# How much of a product of two vectors do the dot and cross products miss?

Many students expect the dot and cross products to hold everything that two vectors can produce together. Panel (a) seems to agree: at every angle the two heights add to 100 %. But vectors $\mathbf a$ and $\mathbf b$ in space have nine products $a_ib_j$ of their components. Panel (b) divides the sum of their squares, $|\mathbf a|^2|\mathbf b|^2$, exactly among three parts. The trace part carries the dot product, the antisymmetric part carries the cross product, and the green curve is what remains.

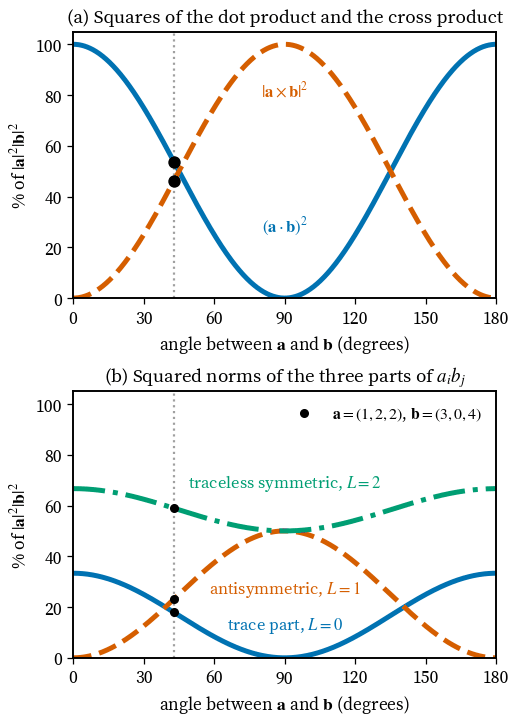

How large is that remainder on average, if the two directions are random and independent?

**Readings.** The green curve stands at $67\pm1$ % at 0° and $50\pm1$ % at 90°.

**Average.** The curve is a constant plus a multiple of $\cos^2\theta$, where $\theta$ is the angle between the vectors. For random directions in space, $\cos^2\theta$ averages to $1/3$, because the squares of a unit vector's three components add to 1 and no axis is preferred. The 0° reading therefore gets weight $1/3$ and the 90° reading $2/3$:

$$\frac{67+2\times50}{3}\ \%\approx56\ \%.$$

If both readings are off by 1 in the same direction, the result shifts by 1. The estimate is $56\pm1$ %.

So more than half of the product, on average, lies outside both familiar operations. Compare the orange peaks in the two panels to see how this fits with (a): the cross product enters the nine-product sum with a reduced weight, and so does the dot product.

The estimate also matches a simple count. A symmetric $3\times3$ matrix with zero trace has five independent entries, and $5/9=55.6$ %. Random, independent directions favour none of the nine dimensions, so each part receives a share proportional to its size. The antisymmetric part has three dimensions. Test the rule on it: read the orange curve in (b) at 0° and 90°, and apply the same weights.